## The Born–Oppenheimer expansion of a molecular level through third order in $\kappa$

The small parameter is the fourth root of an electron-to-nucleus mass ratio,
$$\kappa=\left(\frac{m_e}{M}\right)^{1/4},$$
with $M$ a reference nuclear mass. The derivation uses atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that $1/M=\kappa^4$. The aim is the energy $E=W_0+\kappa W_1+\kappa^2W_2+\kappa^3W_3+\dots$ of a bound vibrational level.

### 1. The Hamiltonian and the premises

Let $\mathbf R=(R_1,\dots,R_n)$ be internal nuclear coordinates, scaled so that each carries the mass $M$. The Hamiltonian is taken in the form
$$H=-\frac{\kappa^4}{2}\sum_{k=1}^n\frac{\partial^2}{\partial R_k^2}+h(\mathbf R)+\kappa^4B(\mathbf R). \tag{1}$$
Here $h(\mathbf R)$ is the clamped-nuclei Hamiltonian: the electronic kinetic energy and all Coulomb terms, the nuclear repulsion included. The operator $B$ is real and Hermitian, acts on the electrons, contains no derivative with respect to $\mathbf R$ and does not depend on $\kappa$.

**A diatomic molecule has this form.** Take two nuclei of masses $M_1,M_2$, without spin-dependent forces, in a state of zero total momentum and zero total orbital angular momentum. Measure the electron positions from the nuclear centre of mass. The momentum of that centre is then $-\mathbf P$, with $\mathbf P=\sum_i\mathbf p_i$ the total electronic momentum. With $\mu=M_1M_2/(M_1+M_2)$, the nuclear kinetic energy is
$$T_{\rm nuc}=-\frac{1}{2\mu}\frac1R\frac{\partial^2}{\partial R^2}R+\frac{\mathbf N^2}{2\mu R^2}+\frac{\mathbf P^2}{2(M_1+M_2)},$$
where $\mathbf N$ is the angular momentum of the relative nuclear motion. Let $\mathbf L$ be the electronic orbital angular momentum. Zero total angular momentum means $(\mathbf N+\mathbf L)\Psi=0$. Because $\mathbf N$ and $\mathbf L$ commute,
$$\mathbf N^2\Psi=-\sum_iN_iL_i\Psi=-\sum_iL_iN_i\Psi=\mathbf L^2\Psi .$$
The function $R\Psi$ therefore obeys (1) with $n=1$, $M=\mu$ and
$$B(R)=\frac{\mathbf L^2}{2R^2}+\frac{\mu}{2(M_1+M_2)}\mathbf P^2 .$$
A state of zero total angular momentum is fixed by its values for one direction of the nuclear axis. For that direction the component of $\mathbf N$ along the axis vanishes, and hence so does that of $\mathbf L$. The electronic problem is thus posed among functions with zero angular momentum about the axis.

For $n>1$, form (1) is itself a premise. The other premises are these.

1. The electronic state $\varphi(\mathbf R)$, with $h\varphi=V\varphi$, is real and normalised. Near a point $\mathbf R_0$ it is nondegenerate and separated by a finite gap from the rest of the electronic spectrum.
2. $V$, $\varphi$ and the resolvent used below have the derivatives in $\mathbf R$ that the steps require.
3. The level is localised about $\mathbf R_0$ on the scale $\kappa$. With
$$\mathbf R=\mathbf R_0+\kappa\mathbf u, \tag{2}$$
its wave function and energy have formal power series in $\kappa$ at fixed $\mathbf u$, with coefficients square-integrable over $\mathbf u\in\mathbb R^n$.
4. The leading wave function has a nonzero component along $\varphi$.

It is not assumed that $\mathbf R_0$ is a stationary point of $V$; this will follow.

### 2. Separating the electronic state from its complement

Write $\partial_k=\partial/\partial u_k$, $\varphi_k=\partial\varphi/\partial R_k$ and $\varphi_{kk}=\partial^2\varphi/\partial R_k^2$, the latter two evaluated at $\mathbf R_0+\kappa\mathbf u$. By (2), $\partial/\partial R_k=\kappa^{-1}\partial_k$, so the nuclear kinetic energy becomes $-(\kappa^2/2)\sum_k\partial_k^2$.

Split the wave function as
$$\Psi=\chi(\mathbf u)\,\varphi(\mathbf R_0+\kappa\mathbf u)+\Phi,\qquad \langle\varphi|\Phi\rangle=0 \ \text{ for each }\mathbf u, \tag{3}$$
where brackets denote integration over the electrons. The product rule gives
$$\partial_k^2(\chi\varphi)=(\partial_k^2\chi)\varphi+2\kappa(\partial_k\chi)\varphi_k+\kappa^2\chi\varphi_{kk}. \tag{4}$$
Differentiating $\langle\varphi|\varphi\rangle=1$ once and twice, with $\varphi$ real, yields
$$\langle\varphi|\varphi_k\rangle=0,\qquad \langle\varphi|\varphi_{kk}\rangle=-\langle\varphi_k|\varphi_k\rangle. \tag{5}$$
Differentiating $\langle\varphi|\Phi\rangle=0$ twice with respect to $u_k$ yields
$$\langle\varphi|\partial_k^2\Phi\rangle=-2\kappa\langle\varphi_k|\partial_k\Phi\rangle-\kappa^2\langle\varphi_{kk}|\Phi\rangle. \tag{6}$$

**Component along $\varphi$.** Project $(H-E)\Psi=0$ onto $\varphi$. The term $\langle\varphi|h\Phi\rangle=V\langle\varphi|\Phi\rangle$ vanishes. With (4)–(6),
$$\Big[-\frac{\kappa^2}{2}\sum_k\partial_k^2+V+\kappa^4G-E\Big]\chi
+\kappa^3\sum_k\langle\varphi_k|\partial_k\Phi\rangle
+\frac{\kappa^4}{2}\sum_k\langle\varphi_{kk}|\Phi\rangle+\kappa^4\langle\varphi|B\Phi\rangle=0, \tag{7}$$
$$G(\mathbf R)=\frac12\sum_k\langle\varphi_k|\varphi_k\rangle+\langle\varphi|B\varphi\rangle . \tag{8}$$

**Component orthogonal to $\varphi$.** Let $Q=1-|\varphi\rangle\langle\varphi|$. Applying $Q$ to the same equation gives
$$Q(h-E)\Phi=\kappa^3\sum_k(\partial_k\chi)\varphi_k+\frac{\kappa^2}{2}\sum_kQ\,\partial_k^2\Phi+\frac{\kappa^4}{2}\chi\sum_kQ\varphi_{kk}-\kappa^4QB(\chi\varphi+\Phi). \tag{9}$$

### 3. Order of the complement

Expand $\chi=\chi_0+\kappa\chi_1+\dots$ and $\Phi=\Phi_0+\kappa\Phi_1+\dots$. Every term of (7) that contains $\Phi$ carries at least $\kappa^3$. Order $\kappa^0$ of (7) is therefore
$$[V(\mathbf R_0)-W_0]\chi_0=0 .$$
Since $\chi_0\neq0$ by premise 4,
$$W_0=V(\mathbf R_0). \tag{10}$$

By the gap premise, $h(\mathbf R_0)-W_0$ has a bounded inverse on the complement of $\varphi(\mathbf R_0)$. The inverse of $Q(h-E)Q$ on the complement thus has a series in $\kappa$ that starts at order $\kappa^0$. Apply it to (9), and suppose that the first nonzero coefficient of $\Phi$ were $\Phi_s$ with $s<3$. The right-hand side would start no lower than $\kappa^{\min(s+2,\,3)}$, which is a higher order than $\kappa^s$. This is a contradiction, so
$$\Phi=O(\kappa^3). \tag{11}$$
Inserted in (7), this makes the terms with $\Phi$ of order $\kappa^6$ or higher:
$$\Big[-\frac{\kappa^2}{2}\sum_k\partial_k^2+V(\mathbf R_0+\kappa\mathbf u)+\kappa^4G(\mathbf R_0+\kappa\mathbf u)-E\Big]\chi=O(\kappa^6). \tag{12}$$
Through order $\kappa^3$ the energy is determined by the nuclear kinetic energy and the potential $V$. The correction $G$ enters at $\kappa^4$.

### 4. First order: the expansion point is stationary

With $g_k=\partial V/\partial R_k$ at $\mathbf R_0$, order $\kappa$ of (12) is
$$[V(\mathbf R_0)-W_0]\chi_1+(\mathbf g\cdot\mathbf u-W_1)\chi_0=0 .$$
The first bracket vanishes by (10), which leaves the solvability condition
$$(\mathbf g\cdot\mathbf u-W_1)\,\chi_0(\mathbf u)=0\quad\text{for almost every }\mathbf u. \tag{13}$$
The set on which $\chi_0\neq0$ has positive measure. If $\mathbf g\neq0$, the factor $\mathbf g\cdot\mathbf u-W_1$ vanishes on a hyperplane, a set of measure zero, and (13) cannot hold. Hence
$$\nabla V(\mathbf R_0)=0,\qquad W_1=0. \tag{14}$$

### 5. Second order: harmonic vibrations

Let
$$K_{kl}=\frac{\partial^2V}{\partial R_k\partial R_l}\Big|_{\mathbf R_0},\qquad C_{klm}=\frac{\partial^3V}{\partial R_k\partial R_l\partial R_m}\Big|_{\mathbf R_0}.$$
As a further premise, $K$ is positive definite, so that $\mathbf R_0$ is a nondegenerate minimum. By (14),
$$V(\mathbf R_0+\kappa\mathbf u)=V(\mathbf R_0)+\frac{\kappa^2}{2}\sum_{kl}K_{kl}u_ku_l+\frac{\kappa^3}{6}\sum_{klm}C_{klm}u_ku_lu_m+O(\kappa^4). \tag{15}$$
At order $\kappa^2$ of (12) the factors multiplying $\chi_2$ and $\chi_1$ are $V(\mathbf R_0)-W_0=0$ and $-W_1=0$. What remains is
$$(H_2-W_2)\chi_0=0,\qquad H_2=-\frac12\sum_k\partial_k^2+\frac12\sum_{kl}K_{kl}u_ku_l. \tag{16}$$
An orthogonal transformation from $\mathbf u$ to normal coordinates $Q_k$ diagonalises $K$, with eigenvalues $\omega_k^2>0$, and leaves the Laplacian unchanged:
$$H_2=\sum_k\left(-\frac12\frac{\partial^2}{\partial Q_k^2}+\frac12\omega_k^2Q_k^2\right).$$
This is a sum of independent harmonic oscillators. Its square-integrable eigenfunctions are spanned by products of oscillator functions, and
$$W_2=\sum_k\omega_k\left(v_k+\tfrac12\right),\qquad v_k=0,1,2,\dots \tag{17}$$

### 6. Third order: parity and its condition

Write $V_3=\frac16\sum C_{klm}u_ku_lu_m$. With $W_0=V(\mathbf R_0)$ and $W_1=0$, order $\kappa^3$ of (12) is
$$(H_2-W_2)\chi_1=(W_3-V_3)\chi_0. \tag{18}$$
Let $\xi_1,\dots,\xi_d$ be an orthonormal basis of the eigenspace of $H_2$ that belongs to $W_2$, and let $\chi_0=\sum_\beta c_\beta\xi_\beta$. Since $H_2$ is Hermitian, the projection of the left side of (18) on each $\xi_\alpha$ vanishes. Thus
$$\sum_\beta\langle\xi_\alpha|V_3|\xi_\beta\rangle c_\beta=W_3c_\alpha, \tag{19}$$
where these brackets denote integration over $\mathbf u$.

Under $\mathbf u\to-\mathbf u$ an oscillator product acquires the factor $(-1)^{v_1+\dots+v_n}$, and $V_3$ changes sign. A matrix element of $V_3$ between two products of equal parity is the integral of an odd function and vanishes. Consequently
$$W_3=0\quad\text{if all oscillator products with the energy }W_2\text{ have the same parity.} \tag{20}$$
A nondegenerate $W_2$ satisfies this condition. So does every level for $n=1$, because the values $\omega(v+\frac12)$ are distinct.

The condition is needed. Take two modes with $\omega_1=2\omega$ and $\omega_2=\omega$, and let $V_3$ contain the term $\frac12c\,Q_1Q_2^2$. The products $(v_1,v_2)=(1,0)$ and $(0,2)$ share the energy $W_2=\frac72\omega$ but have opposite parity. The other cubic monomials do not connect them. The oscillator matrix elements give
$$\langle1,0|V_3|0,2\rangle=\frac c2\cdot\frac{1}{2\sqrt\omega}\cdot\frac{\sqrt2}{2\omega}=\frac{\sqrt2\,c}{8\,\omega^{3/2}} .$$
The diagonal elements are zero, so (19) gives $W_3=\pm\sqrt2\,|c|/(8\omega^{3/2})$. For $c\neq0$ this resonant level has a third-order term.

### 7. The result

Under the stated premises, for a level that satisfies (20),
$$\boxed{E=V(\mathbf R_0)+\kappa^2\sum_k\omega_k\left(v_k+\tfrac12\right)+O(\kappa^4),\qquad \nabla V(\mathbf R_0)=0.} \tag{21}$$
In ordinary units $\kappa^2\omega_k$ becomes $\hbar\Omega_k$, where $M\Omega_k^2$ are the eigenvalues of the Hessian of $V$ in the mass-scaled coordinates.

A vanishing $W_3$ does not imply a vanishing $\chi_1$. For $n=1$ and $v=0$, put $C=V'''(R_0)$, $\chi_0=(\omega/\pi)^{1/4}e^{-\omega u^2/2}$ and $\chi_1=f\chi_0$. Equation (18) becomes
$$-\frac12f''+\omega uf'=-\frac C6u^3 .$$
Inserting $f=\alpha_3u^3+\alpha_1u$ and comparing powers gives $3\omega\alpha_3=-C/6$ and $\omega\alpha_1=3\alpha_3$. Therefore
$$\chi_1=-\left(\frac{C}{18\omega}u^3+\frac{C}{6\omega^2}u\right)\chi_0. \tag{22}$$
A multiple of $\chi_0$ may be added to $\chi_1$; it is set to zero by requiring $\langle\chi_0|\chi_1\rangle=0$. With $\langle u^2\rangle=1/(2\omega)$ and $\langle u^4\rangle=3/(4\omega^2)$ in $\chi_0$, the leading mean displacement is
$$\langle R-R_0\rangle=2\kappa^2\langle\chi_0|u|\chi_1\rangle=-\frac{\kappa^2C}{4\omega^3}. \tag{23}$$
The cubic term shifts the mean bond length at order $\kappa^2$, while it leaves the energy unchanged at order $\kappa^3$.

### 8. Numerical illustration: a model of N$_2$

Consider two $^{14}$N nuclei in a state of zero total angular momentum. The atomic mass is 14.003 amu, and the nuclear mass is taken as the atomic mass less seven electron masses. The reduced mass $\mu$ is half the nuclear mass, which gives
$$\kappa=(m_e/\mu)^{1/4}=0.0941.$$

For the potential, take the model curve
$$V(R)=D_e\left(1-e^{-ax}\right)^2,\qquad x=R-R_0,$$
with the assumed values $D_e=10$ eV and $a=2.7$ Å$^{-1}$. The coordinate $x$ is extended to the whole real line, and $G$ is set to zero. The energies below are therefore those of the model.

**Third-order energy.** The derivatives at the minimum are $V''=2D_ea^2$ and $V'''=-6D_ea^3$. Hence $\omega=a\sqrt{2D_e}$ in atomic units, or in ordinary units
$$\hbar\Omega=\hbar a\sqrt{\frac{2D_e}{\mu}}=295\ \text{meV}.$$
Since $V(R_0)=0$, equation (21) gives for $v=0$
$$E^{(3)}=\tfrac12\hbar\Omega=147.5\ \text{meV}.$$

**Closed solution of the same model.** In atomic units, try
$$\psi=\exp\left(-\alpha x-\frac{\beta}{a}e^{-ax}\right),\qquad \beta=\frac{\sqrt{2D_e}}{\kappa^2},\qquad \alpha=\beta-\frac a2 .$$
With $y=e^{-ax}$, two differentiations give
$$\frac{\psi''}{\psi}=(\alpha-\beta y)^2-a\beta y=\alpha^2-2\beta^2y+\beta^2y^2 .$$
Because $\kappa^4\beta^2/2=D_e$, the terms in $y$ and $y^2$ cancel in $-\frac{\kappa^4}{2}\psi''/\psi+V$. The remaining constant is the energy,
$$E=D_e-\frac{\kappa^4\alpha^2}{2}=\frac{\kappa^2}{2}a\sqrt{2D_e}-\frac{\kappa^4a^2}{8}. \tag{24}$$
For the present parameters $\alpha>0$, so $\psi$ is square-integrable; it has no node and is the ground state. Equation (24) contains no term in $\kappa$ or $\kappa^3$, and its $\kappa^2$ term is the one in (21).

In ordinary units the $\kappa^4$ term is $-\hbar^2a^2/(8\mu)$. The results are:

| Quantity for $v=0$ | Value |
|---|---|
| energy through third order, $E^{(3)}$ | 147.5 meV |
| closed-form energy, $E$ | 147.0 meV |
| difference, $E-E^{(3)}$ | −0.544 meV |
| harmonic root-mean-square displacement, $\sqrt{\hbar/(2\mu\Omega)}$ | 0.0318 Å |
| leading mean displacement from (23), $3\hbar\Omega/(8D_ea)$ | 0.00410 Å |

In this model the difference between the two energies is the $\kappa^4$ term of (24), and the third-order contribution is zero.

$\kappa$ is varied in the figure on logarithmic axes, with $D_e=10$ eV and $a=2.7$ Å$^{-1}$ held fixed; the curves are the $v=0$ energy $E^{(3)}$ and its excess $E^{(3)}-E$ over the closed-form energy. The two straight lines have slopes 2 and 4, so the excess falls off faster than the energy itself as $\kappa$ decreases. The vertical line marks the value $\kappa=0.0941$ of the N$_2$ model.

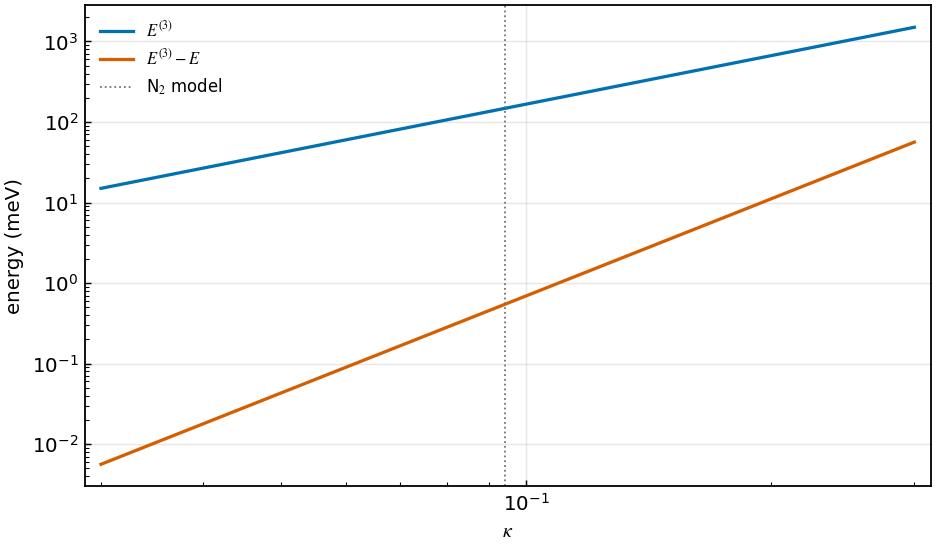

